# Hydroxyl coverage and water stability line of a polar oxide face: MgO(111)

**Result.** A polar crystal is a stack of planes with charges $+Ze$ and $-Ze$ per surface cell. Let $R_1$ be the distance from the outermost plane to the next one and $R_2$ the following distance, after which the two alternate. Singly charged adsorbates, H⁺ on the negative face and OH⁻ on the positive face, compensate the stack at the coverage

$$\theta = Z\,\frac{R_1}{R_1+R_2}\quad\text{per cell and face.}$$

The hydroxylated phase, which holds $m$ waters per cell, is stable against a dry compensated phase when

$$\Delta\mu(T,p) > \frac{\Delta E}{m}\quad\Longleftrightarrow\quad p > p^*(T)=p_0\exp\!\left[\frac{\Delta E/m-\Delta\mu_0(T)}{kT}\right].$$

For MgO(111), $Z=2$ and $R_1=R_2$, so $\theta=1$: a full 1×1 layer of OH on each face.

## Conventions

- **Cell.** All quantities refer to one 1×1 cell of area $A$ of a slab with both faces. The slab takes up $\theta$ H on one face and $\theta$ OH on the other, which makes $m=\theta$ waters. Counting one face, or a 2×2 cell, multiplies $\Delta E$ and $m$ by the same factor if the two faces share $\Delta E$ equally, and $\Delta E/m$ stays the same.
- **Charges.** Planes carry formal ionic charges. Charges, fields and potentials are averaged over the plane.
- **Energies.** $E_\text{hyd}$ and $E_\text{dry}$ are the slab energies per cell at equal numbers of MgO units, and $E_w$ is the energy of one free water molecule. All three are taken at absolute zero and include zero-point vibration. The hydration energy is
$$\Delta E = E_\text{hyd}-E_\text{dry}-mE_w ,$$
negative when water uptake releases energy.
- **Gas.** $\Delta\mu(T,p)=\mu(T,p)-E_w$ is the chemical potential of water vapour relative to the free molecule, and $\Delta\mu_0(T)=\Delta\mu(T,p_0)$ is its value at the reference pressure $p_0$.
- **Solid.** The temperature-dependent part of the free energy, and the volume, of the solid are taken as equal in the two phases.

## The two phases

**Hydroxylated.** The O-terminated face takes one H per cell, and the Mg-terminated face takes one OH. Read outward, both faces then end in the sequence Mg, O, H.

**Octopolar.** This dry phase has a 2×2 cell. The outermost plane keeps one ion in four, the next plane three in four. Per 1×1 cell the plane charges, in units of $e$, are

$$+\tfrac12,\;-\tfrac32,\;\underbrace{+2,\;-2,\;\dots,\;+2,\;-2}_{n\text{ pairs}},\;+\tfrac32,\;-\tfrac12 .$$

With equal spacings $R$ and positions $0,R,2R,\dots$, the dipole moment in units of $eR$ is

$$-\tfrac32-2n+\tfrac32(2n+2)-\tfrac12(2n+3)=0$$

for every $n$. The octopolar slab is therefore compensated without any adsorbate, and it contains equal numbers of Mg and O. It is a proper dry partner for the comparison.

## Derivation 1: fields in the gaps, then the grand potential

### Coverage

Take $N$ pairs of planes. Each pair is $+Ze$ followed by $-Ze$ at distance $R_1$; the next pair starts a distance $R_2$ further on. Put $-\theta e$ on the first plane and $+\theta e$ on the last. The slab stays neutral, and the field outside is zero.

Gauss's law gives the field in a gap as the charge per area to its left, divided by $\varepsilon_0$:

$$\mathcal E_1=\frac{(Z-\theta)e}{\varepsilon_0A}\ \text{ in the }N\text{ gaps }R_1,\qquad
\mathcal E_2=-\frac{\theta e}{\varepsilon_0A}\ \text{ in the }N-1\text{ gaps }R_2 .$$

The potential drop from the first plane to the last is

$$V_N=N\mathcal E_1R_1+(N-1)\mathcal E_2R_2
=\frac{e}{\varepsilon_0A}\Big\{N\big[ZR_1-\theta(R_1+R_2)\big]+\theta R_2\Big\}.$$

The drop stays finite as $N\to\infty$ if and only if the square bracket vanishes:

$$\theta=\frac{ZR_1}{R_1+R_2}.$$

Real adsorbates sit at some distance $d$ outside the outermost plane. On each face this adds $-\theta e d/(\varepsilon_0A)$ to the drop. The addition does not depend on $N$, so the condition on $\theta$ is unchanged.

### Stability line

Let the slab exchange water with a reservoir at $T$ and $p$. With $n$ MgO units of bulk energy $e_b$, the surface grand potentials per cell are

$$\Omega_\text{hyd}=E_\text{hyd}-ne_b-m\mu,\qquad \Omega_\text{dry}=E_\text{dry}-ne_b .$$

The temperature-dependent solid terms are equal by premise and cancel in the difference. Inserting $\mu=E_w+\Delta\mu$ gives

$$\Omega_\text{hyd}-\Omega_\text{dry}=\Delta E-m\,\Delta\mu .$$

The phase with the lower grand potential is stable, so the hydroxylated phase wins when $\Delta\mu>\Delta E/m$.

For an ideal gas the volume per molecule is $(\partial\mu/\partial p)_T=kT/p$. Integration from $p_0$ to $p$ yields

$$\Delta\mu(T,p)=\Delta\mu_0(T)+kT\ln\frac{p}{p_0}.$$

Setting this larger than $\Delta E/m$ and solving for $p$ gives

$$p>p_0\exp\!\left[\frac{\Delta E/m-\Delta\mu_0(T)}{kT}\right].$$

## Derivation 2: dipole-free units, then a closed vessel

### Coverage

Build the same stack from units that carry neither charge nor dipole. Centre each unit on a negative plane $-Ze$. Place a part $f$ of a positive plane at distance $R_1$ on its left, and the rest, $1-f$, at distance $R_2$ on its right. The unit is neutral, and its dipole vanishes when

$$-fR_1+(1-f)R_2=0\quad\Rightarrow\quad f=\frac{R_2}{R_1+R_2}.$$

Stack $N$ such units. Inside, the part $1-f$ of one unit falls on the part $f$ of the next, and together they make a full plane $+Ze$. At the ends no partner is present:

- The left end plane carries $fZe$ instead of $Ze$. Its charge has changed by $-(1-f)Ze$.
- Beyond the last negative plane, at distance $R_2$, an extra charge $+(1-f)Ze$ remains.

The stack has zero dipole for every $N$, because each unit has none. The charge that distinguishes it from the bare stack is $\mp\theta e$ with

$$\theta=(1-f)Z=\frac{ZR_1}{R_1+R_2}.$$

No other amount will do. A further pair of charges $\mp\delta e$ at the two ends adds the dipole $\delta e\,N(R_1+R_2)$, which grows with the thickness. Moving the end charges by fixed distances changes the dipole by an amount independent of $N$, so H⁺ and OH⁻ at their own heights can supply the charge.

### Stability line

Enclose a surface of $M$ cells and a fixed number $N_t$ of water molecules in a volume $V$ at temperature $T$. A fraction $x$ of the cells, in one large patch, is hydroxylated. The free energy of the patch boundary is dropped. The gas then holds $N_g=N_t-mMx$ molecules.

Let $q(T)$ be the partition function of one molecule per unit volume, with energies counted from $E_w$. With Stirling's formula the free energy of the vessel is, apart from a term independent of $x$,

$$F(x)=M\big[xE_\text{hyd}+(1-x)E_\text{dry}\big]+N_gE_w-N_gkT\left[\ln\frac{qV}{N_g}+1\right].$$

Since $dN_g/dx=-mM$,

$$\frac{dF}{dx}=M\left[\Delta E+mkT\ln\frac{qV}{N_g}\right],\qquad
\frac{d^2F}{dx^2}=\frac{(mM)^2kT}{N_g}>0 .$$

The patch grows as long as $dF/dx<0$. With $N_g/V=p/kT$ this condition reads

$$p>p^*(T)=q(T)\,kT\,\exp\!\left(\frac{\Delta E}{mkT}\right).$$

Growth lowers $N_g$ and with it $p$. It ends when $p$ has fallen to $p^*$ or when the whole surface is hydroxylated.

This is the line of Derivation 1. The chemical potential of the same gas is $\partial F_\text{gas}/\partial N_g=E_w-kT\ln(qV/N_g)$. At $p_0$ this means

$$\Delta\mu_0(T)=-kT\ln\frac{q(T)\,kT}{p_0},$$

hence $p_0\,e^{-\Delta\mu_0/kT}=q\,kT$. The reference pressure cancels from $p^*$.

## Worked numbers for a model of MgO(111)

### Why the bare stack needs charge

Let the planes be rigid and embedded in a uniform medium of relative permittivity $\varepsilon$. Every gap field is divided by $\varepsilon$, so the zero of the bracket in $V_N$, and with it $\theta$, does not move. Without adsorbates the drop per pair of planes is

$$V_1=\frac{ZeR_1}{\varepsilon_0\varepsilon A},\qquad A=\frac{\sqrt3}{4}a^2,\quad R_1=\frac{a}{2\sqrt3}.$$

With an assumed cubic lattice constant $a$ of 0.42 nm and the compiled static dielectric constant 9.8 (Hong 2013), $V_1$ is 5.86 V. The compiled band gap is 7.83 eV (Miglio 2020). In this model two pairs of planes already make $eV_2$ larger than the gap. With rigidly shifted bands, the valence band top at the negative face then lies above the conduction band bottom at the positive face.

### The gas

Treat the water molecule as a classical rigid rotor of mass $M_w$ with its vibrations in the ground state. The momentum integral gives the translational factor. The rotor's phase-space integral over three angular momentum components and the $8\pi^2$ of orientation gives the rotational one. With symmetry number 2,

$$q(T)=\left(\frac{2\pi M_wkT}{h^2}\right)^{3/2}\frac{\sqrt\pi}{2}\sqrt{\frac{T^3}{\Theta_A\Theta_B\Theta_C}} .$$

Thus $q\,kT\propto T^4$, and with any temperature $T_1$ the line becomes

$$p^*(T)=p_1\left(\frac{T}{T_1}\right)^4\exp\!\left(\frac{\Delta E}{mkT}\right),\qquad p_1=q(T_1)\,kT_1 .$$

The inputs are $M_w$ = 18 amu and assumed rotational temperatures of 40, 20 and 13 K. The hydration energy against the octopolar phase is an assumed $\Delta E$ of −2.0 eV per slab cell, with $m=1$. The results below are those of this model.

### One temperature in steps

1. At 700 K and $p_0$ = 100 kPa, $\Delta\mu_0$ is −1.34 eV.
2. The difference $\Delta E/m-\Delta\mu_0$ is −0.664 eV.
3. Dividing by $kT$ and taking the exponential gives $p^*$ = 1.65 Pa.

A water pressure of 10⁻³ Pa lies below this line, so of the two phases the octopolar one is stable there.

### Temperature of the phase change

Solving $p^*(T)=p$ for $T$ gives:

| Water pressure (Pa) | Hydroxylated phase stable below (K) |
|---|---|
| 10⁻⁸ | 460 |
| 10⁻³ | 583 |
| 10⁵ | 987 |

The direction of the change follows from the slope of the line,

$$kT^2\,\frac{d\ln p^*}{dT}=4kT-\frac{\Delta E}{m}.$$

For $\Delta E<0$ the right side is positive. Heating at constant pressure therefore drives the surface from the hydroxylated to the octopolar phase.

The stability line $p^*(T)$ for the assumed $\Delta E$ of -2.0 eV is compared with the lines for -1.8 and -2.2 eV, with $m=1$ and the same mass and rotational temperatures of the water molecule. The hydroxylated phase is stable above each line and the octopolar phase below it. A more negative $\Delta E$ lowers the line, so that at a given pressure the hydroxylated phase persists to a higher temperature.

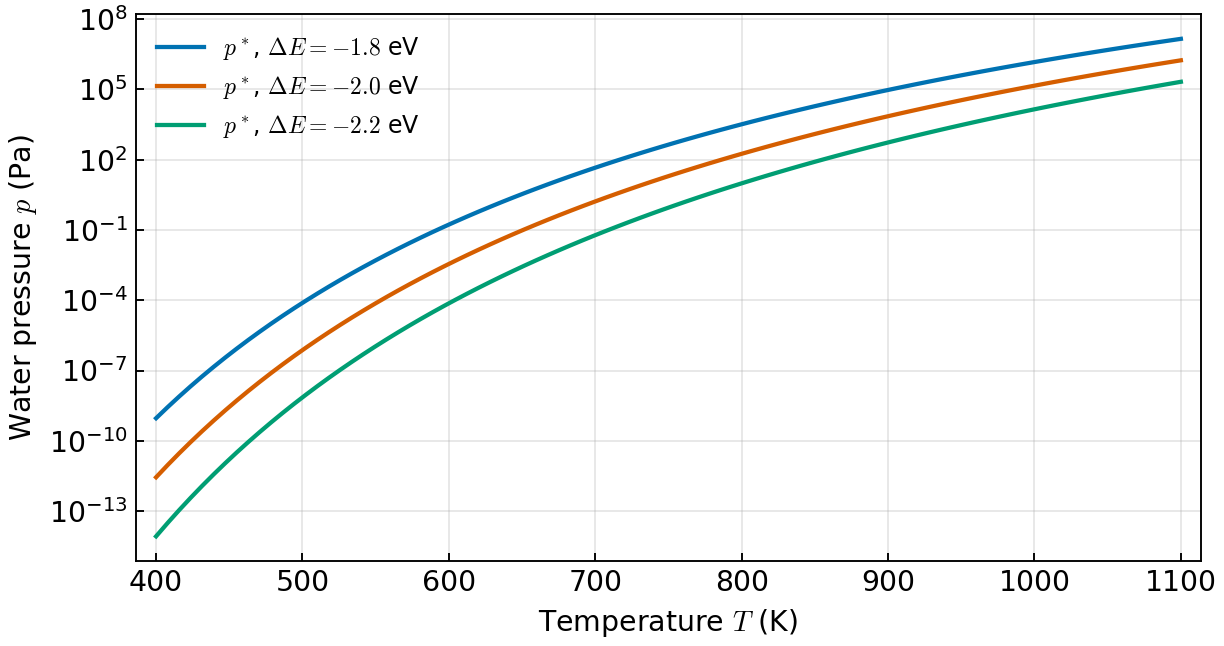

The exponential also shows how an error in the energy enters. Raising $\Delta E$ by 0.1 eV at 700 K multiplies $p^*$ by 5.25.

### Choosing $R_1$ correctly

In a zinc-blende crystal the (111) spacings alternate in the ratio 1:3. If the outermost plane belongs to a close pair, $R_2=3R_1$ and $\theta=Z/4$. If the cut runs through the close pairs, $R_1=3R_2$ and $\theta=3Z/4$. For $Z=3$ the first cut needs 3/4 of a monovalent adsorbate per cell. In rock salt the two spacings are equal, and the distinction disappears.

## What each route assumes

**Both routes** use formal plane charges $\pm Ze$, adsorbates of charge $\pm e$, a neutral slab with no field outside, and an ideal gas. Both take the thermal free energy and the volume of the solid as equal in the two phases. If the thermal free energies differ, $\Delta E$ is replaced by $\Delta E+\Delta F_\text{th}(T)$, where $\Delta F_\text{th}$ is the hydroxylated value minus the dry one. Both routes compare two given phases; a third phase needs its own comparison.

**Derivation 1** assumes for the coverage that the potential drop must stay finite as the slab grows. For the stability line it assumes a reservoir that fixes $T$ and $\mu$. It needs $\Delta\mu_0(T)$ as an input but no knowledge of the molecule's levels.

**Derivation 2** assumes for the coverage that the stack can be divided into neutral units without dipole. For the stability line it assumes a fixed total amount of water, a gas large enough for Stirling's formula, and a patch large enough for its boundary to be dropped. It needs the partition function $q(T)$ but no reference pressure. The rigid rotor enters with the explicit $q(T)$ and the factor $T^4$, not with the general form of the line.